\section*{Question: How do I get a CNOT from one resonant pulse if the exchange stays on?}

I am modelling two electron spins on a pair of $^{31}$P donors in silicon. The exchange is constant, $J/h=10$ MHz, and the two nuclear spins point in opposite directions, so the electrons sit in a large hyperfine gradient. I want to flip the target electron when the control electron is up and leave it alone when the control is down. A pulse on one target line also drives the other line. Is there a drive amplitude for which the second line ends where it began? Which phases are then left to correct?

\section*{Answer}

Yes. Let $\Omega$ be the resonant Rabi angular frequency. A $\pi$ pulse on one line takes the other through $m$ full cycles when
\begin{equation}
\hbar\Omega=\frac{J}{\sqrt{4m^2-1}},\qquad m=1,2,3,\dots
\end{equation}
The result is a CNOT up to single-spin $z$ rotations. The problems below build this up piece by piece.

\textbf{Conventions.} Spin 1 is the control and spin 2 the target. The operators $S_{jx},S_{jy},S_{jz}$ are dimensionless, with $S=\sigma/2$, and $\uparrow$ means $S_z=+1/2$. States are written control first. The Zeeman energies are $E_1>E_2>0$, with $\delta=E_1-E_2$ and $\bar E=(E_1+E_2)/2$, and $J>0$. The undriven Hamiltonian is
\begin{equation}
H_0=E_1S_{1z}+E_2S_{2z}+J\,\mathbf S_1\cdot\mathbf S_2 .
\end{equation}

\subsection*{Problem 1. Where are the two target lines?}

Find the energies of $H_0$ and the two transition energies of the target.

\paragraph{Solution.} The states $\uparrow\uparrow$ and $\downarrow\downarrow$ are eigenstates with energies $\pm\bar E+J/4$. In the basis $(\uparrow\downarrow,\downarrow\uparrow)$ the remaining block is
\begin{equation}
\begin{pmatrix}\delta/2-J/4 & J/2\\ J/2 & -\delta/2-J/4\end{pmatrix},
\end{equation}
with eigenvalues
\begin{equation}
E_\pm=-\frac J4\pm\frac D2,\qquad D=\sqrt{\delta^2+J^2}.
\end{equation}
The upper state is $\cos(\theta/2)\,|{\uparrow\downarrow}\rangle+\sin(\theta/2)\,|{\downarrow\uparrow}\rangle$ with $\tan\theta=J/\delta$. It tends to $\uparrow\downarrow$ as $J/\delta\to0$, so I label it by that name. The lower state is labelled $\downarrow\uparrow$ in the same way.

The target transition energies are then
\begin{align}
\text{control up:}\quad & \left(\bar E+\tfrac J4\right)-E_+=\bar E-\tfrac D2+\tfrac J2,\\
\text{control down:}\quad & E_--\left(-\bar E+\tfrac J4\right)=\bar E-\tfrac D2-\tfrac J2 .
\end{align}
They differ by $J$, so the lines lie $J/h$ apart in frequency. This separation does not depend on $\delta$.

In the labelled eigenstates the four energies are those of
\begin{equation}
H_0=E_1'S_{1z}+E_2'S_{2z}+J\,S_{1z}S_{2z},\qquad E'_{1,2}=\bar E\pm\frac D2 .
\end{equation}
The flip-flop part of the exchange has thus become a shift of the two single-spin frequencies. The premise $J\ll\delta$ enters when the drive is added, because it lets the labelled states be treated as product states.

\subsection*{Problem 2. What does the pulse do in a rotating frame?}

Add the drive $2\hbar\Omega\cos(\omega t)\,S_{2x}$, tuned to the control-up line. Reduce the dynamics to one $2\times2$ Hamiltonian for each control state.

\paragraph{Solution.} Three premises are used: $J\ll\delta$, $\hbar\Omega\ll\delta$ and $\Omega,J/\hbar\ll\omega$. The first gives the target its product-state matrix elements. The second lets me drop the action of the drive on the control. The third lets me drop the counter-rotating half of the drive.

Let the control frame rotate at $E_1'/\hbar$ and the target frame at $\omega$, where $\hbar\omega=E_2'+J/2$. The target detuning term is $(E_2'-\hbar\omega)S_{2z}=-(J/2)S_{2z}$, and
\begin{equation}
H_{\rm rot}=J\,S_{1z}S_{2z}-\frac J2S_{2z}+\hbar\Omega S_{2x}.
\end{equation}
Setting $S_{1z}=\pm1/2$ gives
\begin{equation}
H_\uparrow=\frac{\hbar\Omega}{2}\sigma_x,\qquad
H_\downarrow=\frac12\left(\hbar\Omega\,\sigma_x-J\sigma_z\right).
\end{equation}
With the control up the target is driven on resonance. With the control down it is driven with a detuning of magnitude $J/\hbar$.

\subsection*{Problem 3. When does the off-resonant line return?}

Find the evolution under $H_\downarrow$ and the times at which the target is back in its initial state, whatever that state was.

\paragraph{Solution.} Define the generalised Rabi frequency and the rotation axis by
\begin{equation}
W=\sqrt{\Omega^2+J^2/\hbar^2},\qquad \mathbf n=\frac1W\left(\Omega,\,0,\,-J/\hbar\right).
\end{equation}
Then $H_\downarrow=(\hbar W/2)\,\mathbf n\cdot\boldsymbol\sigma$. Since $(\mathbf n\cdot\boldsymbol\sigma)^2=1$, the exponential series sums to
\begin{equation}
U_\downarrow(t)=\cos\frac{Wt}2-i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\frac{Wt}2 .
\end{equation}
The off-diagonal element gives the flip probability
\begin{equation}
P_\downarrow(t)=\frac{\Omega^2}{W^2}\sin^2\frac{Wt}{2}.
\end{equation}
For $\Omega\neq0$ it vanishes when $Wt=2\pi m$ with integer $m$. At these times the sine term in $U_\downarrow$ is zero and
\begin{equation}
U_\downarrow=(-1)^m\,\mathbb 1 .
\end{equation}
Every target state therefore returns, superpositions included. The sign matters because it is a phase relative to the control-up branch.

\subsection*{Problem 4. Which amplitude synchronises the two lines?}

Require a $\pi$ pulse on the resonant line and $m$ full cycles on the other line within the same time.

\paragraph{Solution.} The two conditions are $\Omega t=\pi$ and $Wt=2\pi m$. Their ratio is $W/\Omega=2m$. Squaring it gives
\begin{equation}
1+\frac{J^2}{\hbar^2\Omega^2}=4m^2
\quad\Longrightarrow\quad
\hbar\Omega_m=\frac{J}{\sqrt{4m^2-1}} .
\end{equation}
The pulse length follows from $t=\pi/\Omega$:
\begin{equation}
t_m=\frac{\pi}{\Omega_m}=\frac{h}{2J}\sqrt{4m^2-1}.
\end{equation}
The value $m=0$ is excluded because $W>0$. Since $t_m$ grows with $m$, the fastest of these gates has $m=1$ and takes $t_1=\sqrt3\,h/(2J)$. During the pulse the flip probability on the off-resonant line peaks at $\Omega_m^2/W^2=1/(4m^2)$. For $m=1$ that is $1/4$, and it has come back to zero when the pulse ends.

The unwanted flip vanishes only at separate drive amplitudes, and the peaks between these zeros become higher as the drive gets stronger. The curve is $P_\downarrow$ at the end of the pulse against $\hbar\Omega/J$, with the pulse length set to $t=\pi/\Omega$ at each amplitude so that the resonant line always makes its full flip. The vertical lines mark $\hbar\Omega_m/J$ for $m=1,2,3$; to the right of $m=1$ the probability rises without returning to zero in the range shown.

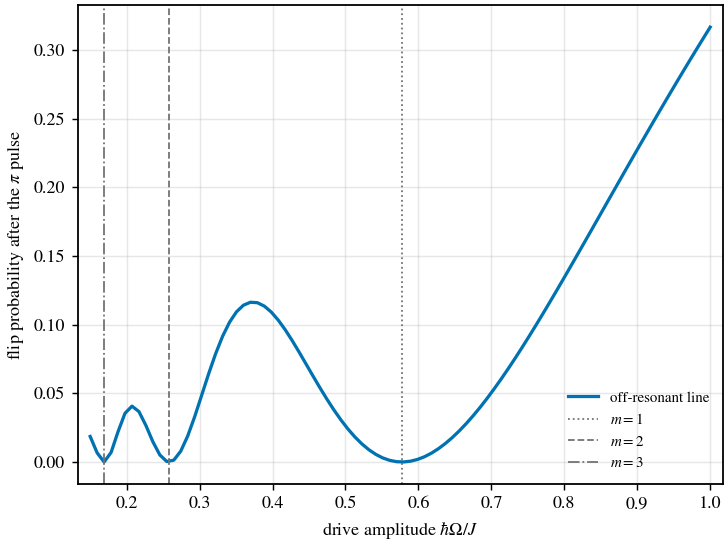

\subsection*{Problem 5. Which phases separate the pulse from a CNOT?}

Write the two-spin gate and find the correction that turns it into
\begin{equation}
C=P_\uparrow\otimes\sigma_x+P_\downarrow\otimes\mathbb 1,
\end{equation}
where $P_\uparrow$ and $P_\downarrow$ project on the control states.

\paragraph{Solution.} On the resonant branch $e^{-i\pi\sigma_x/2}=-i\sigma_x$. With the result of Problem 3,
\begin{equation}
U_m=P_\uparrow\otimes(-i\sigma_x)+(-1)^mP_\downarrow\otimes\mathbb 1 .
\end{equation}
The branches differ from those of $C$ by a phase that depends on the control state alone. Such a phase is a $z$ rotation of the control. Apply
\begin{equation}
Z_m=\begin{pmatrix} i(-1)^m&0\\0&1\end{pmatrix}
\end{equation}
to the control. The up branch becomes $i(-1)^m(-i)\sigma_x=(-1)^m\sigma_x$, and the down branch stays $(-1)^m\mathbb 1$. Hence
\begin{equation}
(Z_m\otimes\mathbb 1)\,U_m=(-1)^m\,C,
\end{equation}
where the remaining sign is a global phase. The phase conditional on the control is therefore removed by a local operation.

\subsection*{Problem 6. What if my frame also takes out the exchange?}

Suppose you follow the phase of each of the four undriven eigenstates, so that nothing moves while the drive is off. Find the gate in that frame. Then find out what waiting does in the frame of Problem 2.

\paragraph{Solution.} With the drive off, the Hamiltonian of Problem 2 is
\begin{equation}
K=J\,S_{1z}S_{2z}-\frac J2S_{2z}=-J\,P_\downarrow\otimes S_{2z}.
\end{equation}
Removing its phases over the pulse gives
\begin{equation}
e^{iKt_m/\hbar}U_m=P_\uparrow\otimes(-i\sigma_x)+(-1)^mP_\downarrow\otimes R(\varphi_m),
\end{equation}
with $R(\alpha)=e^{-i\alpha\sigma_z/2}$ and
\begin{equation}
\varphi_m=\frac{Jt_m}{\hbar}=\pi\sqrt{4m^2-1}.
\end{equation}
The target now seems to carry a conditional $z$ rotation. Because $\sigma_xR(\alpha)=R(-\alpha)\sigma_x$, however, we have $R(\varphi_m/2)\,\sigma_x\,R(\varphi_m/2)=\sigma_x$. The same two rotations multiply to $R(\varphi_m)$ on the other branch. Therefore
\begin{equation}
e^{iKt_m/\hbar}U_m=\left[\mathbb 1\otimes R(\varphi_m/2)\right]U_m\left[\mathbb 1\otimes R(\varphi_m/2)\right].
\end{equation}
Rotations $R(-\varphi_m/2)$ of the target before and after the pulse bring back $U_m$. The corrections are local in this frame too.

In the frame of Problem 2, waiting for a time $\tau$ produces
\begin{equation}
e^{-iK\tau/\hbar}=P_\uparrow\otimes\mathbb 1+P_\downarrow\otimes e^{iJ\tau S_{2z}/\hbar}.
\end{equation}
At $\tau=kh/J$ with integer $k$ the last factor is $(-1)^k\mathbb 1$. The wait is then $\sigma_z^k$ on the control, which is again local. Spacing the pulses by such waits keeps idle exchange from adding entanglement.

\subsection*{Problem 7. How sensitive is the synchronisation?}

Keep the pulse length $t_m$. First let the amplitude be $\Omega_m(1+\epsilon)$. Then restore the amplitude and let the exchange be $J(1+\eta)$, with the drive retuned to the shifted resonant line. Find the flip errors to second order.

\paragraph{Solution.} With the wrong amplitude the resonant line rotates by $\pi(1+\epsilon)$ and misses its flip with probability
\begin{equation}
\sin^2\frac{\pi\epsilon}{2}\simeq\frac{\pi^2\epsilon^2}{4}.
\end{equation}
On the other line $dW/W=(\Omega_m^2/W^2)\,\epsilon=\epsilon/(4m^2)$. The angle $Wt_m/2=\pi m$ is then off by $\pi\epsilon/(4m)$. With the prefactor $1/(4m^2)$ the unwanted flip probability is
\begin{equation}
P_\epsilon\simeq\frac{\pi^2\epsilon^2}{64m^4}.
\end{equation}
To this order it is smaller than the missed flip by the factor $16m^4$.

With the wrong exchange the resonant line still makes its $\pi$ rotation. On the other line
\begin{equation}
\frac{dW}{W}=\frac{J^2}{\hbar^2W^2}\,\eta=\frac{4m^2-1}{4m^2}\,\eta,
\end{equation}
and the same steps give
\begin{equation}
P_\eta\simeq\frac{\pi^2\eta^2(4m^2-1)^2}{64m^4}.
\end{equation}
For $m=1$ and an error of 1 \% in the respective quantity, the missed flip is 2.47 × 10⁻⁴, $P_\epsilon$ is 1.54 × 10⁻⁵ and $P_\eta$ is 1.39 × 10⁻⁴.

\subsection*{Problem 8. What are the settings for your donor pair?}

Take $J/h=10$ MHz. Model each donor by a hyperfine term $A\,S_zI_z$ with an assumed $A/h=100$ MHz. Both electrons have the same Zeeman energy $E_Z$ in the static field, and both feel the same oscillating field. Find the drive settings, then test the premises with the full two-spin Hamiltonian.

\paragraph{Solution.} Let the nuclear spin be up at the control and down at the target, and let both stay fixed. Then $E_{1,2}=E_Z\pm A/2$, so $\bar E=E_Z$ and $\delta=A$. The ratio $J/\delta$ is 0.100 in this model.

By Problem 1 the control-up line lies $(D-J)/(2h)=45.2$ MHz below $E_Z/h$. The control-down line lies another 10 MHz lower. Drive the control-up line with one of these settings:

\begin{center}
\begin{tabular}{ccc}
$m$ & $\Omega_m/2\pi$ (MHz) & $t_m$ (ns)\\
\hline
1 & 5.77 & 86.6\\
2 & 2.58 & 194\\
3 & 1.69 & 296
\end{tabular}
\end{center}

For the fastest gate, $m=1$, the control needs the phase gate $Z_1=\mathrm{diag}(-i,1)$. In the frame that also takes out the exchange, add target rotations by $-\varphi_1/2=-156^\circ$ before and after the pulse. Waits between pulses should be multiples of $h/J=100$ ns.

To test the premises $J,\hbar\Omega\ll\delta$, put both spins in a frame rotating at $\omega$ and keep the whole exchange and the drive on both electrons:
\begin{equation}
H=(E_1-\hbar\omega)S_{1z}+(E_2-\hbar\omega)S_{2z}+J\,\mathbf S_1\cdot\mathbf S_2+\hbar\Omega_1(S_{1x}+S_{2x}),
\end{equation}
with $\hbar\omega=\bar E-D/2+J/2$. The exchange keeps its form because it commutes with a common rotation of both spins. The counter-rotating half of the drive is still dropped, so $H$ is constant in time and $e^{-iHt_1/\hbar}$ can be evaluated directly.

\begin{itemize}
\item Starting in $\uparrow\uparrow$, the pair misses the labelled state $\uparrow\downarrow$ with probability 0.0077.
\item Starting in $\downarrow\downarrow$, it fails to return with probability 0.0028.
\end{itemize}

With $\delta$ ten times as large and everything else unchanged, both probabilities are smaller: 7.8 × 10⁻⁵ and 2.1 × 10⁻⁵. For your pair, then, a pulse of 86.6 ns at $\Omega/2\pi=5.77$ MHz, followed by $Z_1$ on the control, implements the CNOT with these two flip errors in the model.